THRESHOLD OF A SIGN-SYMMETRIC RANDOM FILM

Result

A wide two-dimensional channel has a local threshold V(r) with mean Vm. If the whole pattern of fluctuations V − Vm has the same statistics as its negative, and the sheet conductance varies as exp(−V/v), the effective threshold of the infinite isotropic film is

  Ve = Vm

at any finite contrast.

1. Setup and conventions

Film in the xy plane, gate voltage Vg fixed. Local sheet conductance:

  g(r) = G0 exp[(Vg − V(r))/v],  v = m kB T/q.

q is the elementary charge, m the gate-control factor, G0 a constant. Write

  u = V − Vm,  gm = G0 exp[(Vg − Vm)/v],  so g = gm exp(−u/v).

⟨…⟩ is the average over the film. The effective sheet conductance ge is defined by ⟨j⟩ = ge ⟨E⟩, with j the sheet current density and E the in-plane field. The effective threshold Ve is defined by

  ge = G0 exp[(Vg − Ve)/v] = gm exp[(Vm − Ve)/v].

Premises common to both routes:

(P1) Steady linear conduction: j = gE, curl E = 0, div j = 0. V does not depend on the drive.
(P2) The law of V is unchanged by translations and by a quarter turn, and it is ergodic: film averages equal ensemble averages.
(P3) The fields u and −u have the same law. This concerns joint values at all sets of points, not just the histogram at one point.
(P4) |u| ≤ M for some finite M. M/v may be as large as wished.

Under P1, P2 and P4 the homogenisation theorem gives a non-random effective conductance tensor. It is symmetric because the local conductance is a scalar. It commutes with the quarter turn by P2. A 2×2 matrix that commutes with the quarter turn R has the form a + bR; symmetry forces b = 0. Hence ge is a scalar, fixed by the law of g.

2. Route A: rotate the fields

Step 1. Quarter turn of a vector field.
Let R(Fx, Fy) = (−Fy, Fx) and curl F = ∂xFy − ∂yFx. Then

  curl(RF) = ∂xFx + ∂yFy = div F,
  div(RF) = −∂xFy + ∂yFx = −curl F.

Step 2. New fields from old ones.
Let E, j solve the film problem for g. Define

  E' = R j/gm,  j' = gm R E.

From step 1,

  curl E' = div j/gm = 0,
  div j' = −gm curl E = 0.

So E' is a legitimate electric field and j' a legitimate steady current.

Step 3. The film they belong to.
Since E = j/g,

  j' = gm R j/g = (gm²/g) E'.

The new film has g' = gm²/g = gm exp(+u/v): the original film with u replaced by −u.

Step 4. The new fields give the effective conductance of g'.
The power density is unchanged, j'·E' = j·E, so the new fields have finite mean power. They are also the unique solution for their mean field. To see this, let d be the difference of two stationary solutions with equal mean field. It is curl-free with ⟨d⟩ = 0, and g'd is divergence-free. For stationary fields of this kind the average of the product is the product of the averages:

  ⟨d·g'd⟩ = ⟨d⟩·⟨g'd⟩ = 0.

As g' > 0, d = 0.

Step 5. Average.

  ⟨E'⟩ = R⟨j⟩/gm = (ge/gm) R⟨E⟩,
  ⟨j'⟩ = gm R⟨E⟩.

Therefore ⟨j'⟩ = (gm²/ge) ⟨E'⟩, that is

  ge[−u] · ge[u] = gm².

In thresholds: Ve[u] + Ve[−u] = 2Vm. P3 has not yet been used.

Step 6. Use the symmetry.
By P3 the films u and −u have the same law, hence the same effective conductance. So ge² = gm². Conductance is positive, so ge = gm and Ve = Vm. ∎

3. Route B: count trees on a network

This route uses no rotated field solution. It works with a finite square and takes the limits last.

Step 1. Network.
Take a square of side L with mesh h = L/n. The electrodes s and t are the sides x = 0 and x = L; the other two sides are insulating. Place nodes at

  x = ih, y = (j − ½)h,  i = 1…n−1, j = 1…n.

Horizontal bonds, including those to the electrodes, have midpoints ((i − ½)h, (j − ½)h) with i, j = 1…n. Vertical bonds have midpoints (ih, jh) with i, j = 1…n−1. Each bond represents a strip of length h and width h, so its conductance is g at its midpoint. In units of gm:

  γ = exp(−u/v) at the midpoint.

Step 2. Conductance as a ratio of tree sums.
Let A be the nodal conductance matrix. Eliminating the inner nodes gives the conductance between s and t as a Schur complement, hence as a ratio of determinants:

  K = det(A without t)/det(A without s and t).

By the matrix-tree theorem the numerator is T, the sum over spanning trees of the product of their bond conductances. The denominator is F, the same sum over spanning forests of two trees, one holding s and the other t. So K = T/F.

Step 3. Dual network.
Join s and t by an extra bond e drawn outside the square. It splits the outside into an upper and a lower region. Put a dual node in every mesh and in each of these two regions. Across each bond of conductance γ draw a dual bond of conductance 1/γ. The two outer dual nodes are the dual electrodes; e* is the dual of e. Sums T*, F* and the conductance K* refer to the dual network without e*.

In a connected planar graph, the duals of the bonds missing from a spanning tree form a spanning tree of the dual graph. Let P be the product of all γ, with e left out.

• Tree without e: it contributes to T. Its dual tree contains e*; removing e* leaves a two-tree forest that separates the dual electrodes. The product of γ over the tree is P times the product of 1/γ over that forest. Hence T = P F*.
• Tree with e: removing e leaves a forest that contributes to F. Its dual tree lacks e*. Hence F = P T*.

Dividing,

  K[γ] = T/F = F*/T* = 1/K*[1/γ].

Step 4. The smallest case, n = 2.
There are two inner nodes, a above b. Let the bonds be s–a: γ1, a–t: γ2, s–b: γ3, b–t: γ4, a–b: γ5. The eight spanning trees give

  T = γ1γ2(γ3 + γ4) + γ3γ4(γ1 + γ2) + γ5(γ1 + γ3)(γ2 + γ4),
  F = (γ1 + γ2)(γ3 + γ4) + γ5(γ1 + γ2 + γ3 + γ4).

In the dual, the upper electrode meets the left and right meshes through 1/γ1 and 1/γ2, the lower electrode meets them through 1/γ3 and 1/γ4, and 1/γ5 joins the meshes. Solving this circuit gives K* = F/T, as step 3 requires.

A pattern that a quarter turn reverses, γ1 = γ4 = w, γ2 = γ3 = 1/w, γ5 = 1, gives with p = w + 1/w

  K = (p² + 2p)/(p² + 2p) = 1

for every w > 0.

Step 5. Use the symmetry.
The dual network is the original one turned by 90° about the centre of the square, on the same set of midpoints. Its conductances are 1/γ = exp(+u/v). By P2 and P3, K*[1/γ] therefore has the same law as K[γ]. With step 3,

  ln K and −ln K have the same law, for every n.

Step 6. Take the limits.
Let V be continuous. As n → ∞ at fixed L, the finite-volume network conductance converges to that of the continuous square, KL in units of gm. The equality of laws survives: ln KL and −ln KL have the same law. Thus gm is a median of the conductance of a square of any size.

As L → ∞, homogenisation makes ln KL converge in probability to the number ln(ge/gm). Then −ln KL converges to −ln(ge/gm). Equal laws have equal limits:

  ln(ge/gm) = −ln(ge/gm) = 0.

So ge = gm and Ve = Vm. ∎

4. Worked film at 100 K

Model nanosheet film with a local threshold spread (standard deviation) s = 20 mV. Assumed parameters: m = 1 and Vm = 300 mV. Then v = 8.62 mV and b = s/v = 2.32.

Assumed pattern:

  u = s [sin φ − sin ψ],  φ = kx + α,  ψ = ky + β,

with k fixed and α, β independent and uniform over a full turn. Each sine has mean square ½, so the standard deviation of u is s. Shifting both phases by π reverses u, which gives P3. A quarter turn gives a pattern of the same family, and translations reach all phases, which gives P2. |u| ≤ 2s gives P4. The largest local conductance is exp(4b) = 1.08 × 10⁴ times the smallest.

This film can be solved directly. For a mean field along x take

  E = E0 (exp(b sin φ), 0).

Ex depends on x alone, so curl E = 0. The current is

  j = gE = gm E0 (exp(b sin ψ), 0).

jx depends on y alone, so div j = 0. Both averages contain the same integral, the modified Bessel function I0(b):

  ⟨Ex⟩ = E0 I0(b),  ⟨jx⟩ = gm E0 I0(b).

Hence ge = gm, as both routes give.

The Joule power provides a second evaluation, ge = ⟨gE²⟩/⟨Ex⟩². Numerical integration of it gives Ve = 300.0 mV.

Two plain averages miss this value:

• Averaging g: ⟨g⟩ = gm I0(b)², which corresponds to a threshold Vm − 2v ln I0(b) = 281.8 mV.
• Averaging 1/g: 1/⟨1/g⟩ = gm/I0(b)², which corresponds to Vm + 2v ln I0(b) = 318.2 mV.

The two errors are opposite and equal, 18.2 mV each. The effective threshold lies midway.

The local threshold spread s is varied in the figure, with T = 100 K, m = 1 and Vm = 300 mV held fixed. The thresholds from the two plain averages move away from Vm in opposite directions, by equal amounts that grow with s, while Ve stays at Vm.

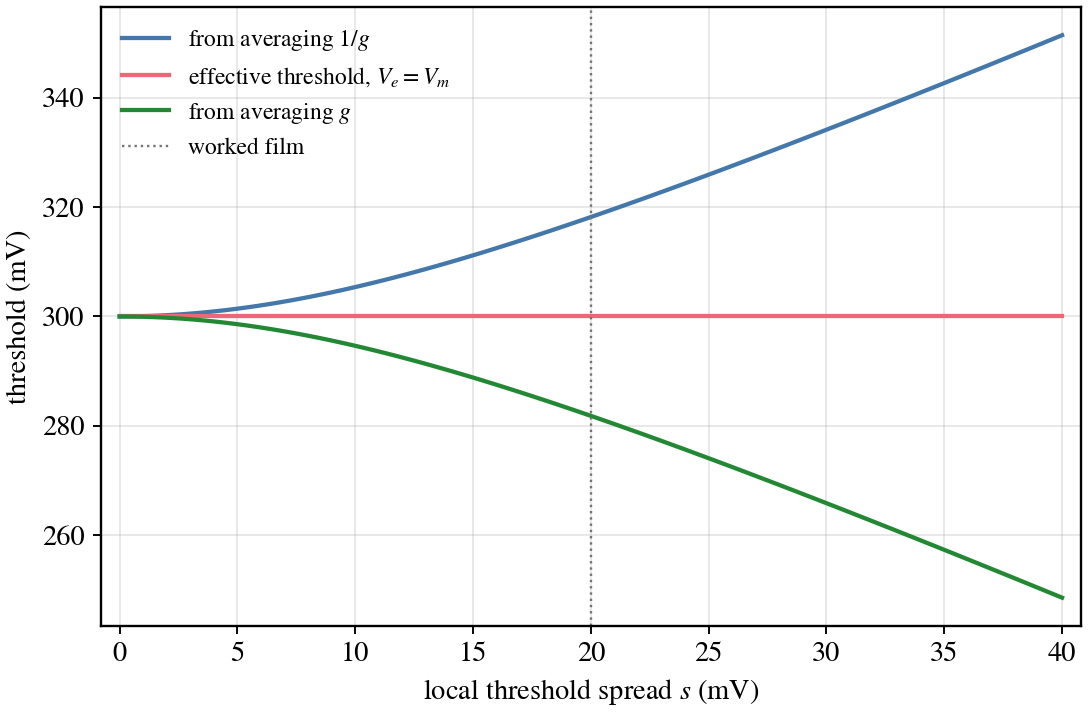

5. What each route assumes

Both routes: P1 to P4, an infinite film for the final value, and a conductance exponential in V with one v everywhere. The exponential turns the reversal u → −u into the inversion g → gm²/g. Two dimensions are essential to both arguments: in Route A the quarter turn exchanges curl-free and divergence-free fields, in Route B each bond has one dual bond. Neither route assumes a Gaussian law or small s/v.

Route A: stationary fields of finite mean power exist in the infinite film, and the average of E·j factorises. V need not be continuous.

Route B: V is continuous, so that the network converges to the film as the mesh is refined; the conductance of a large square converges to ge. The matrix-tree theorem and planar duality replace the transformation of fields. In return the route gives the symmetric law of ln KL for finite squares.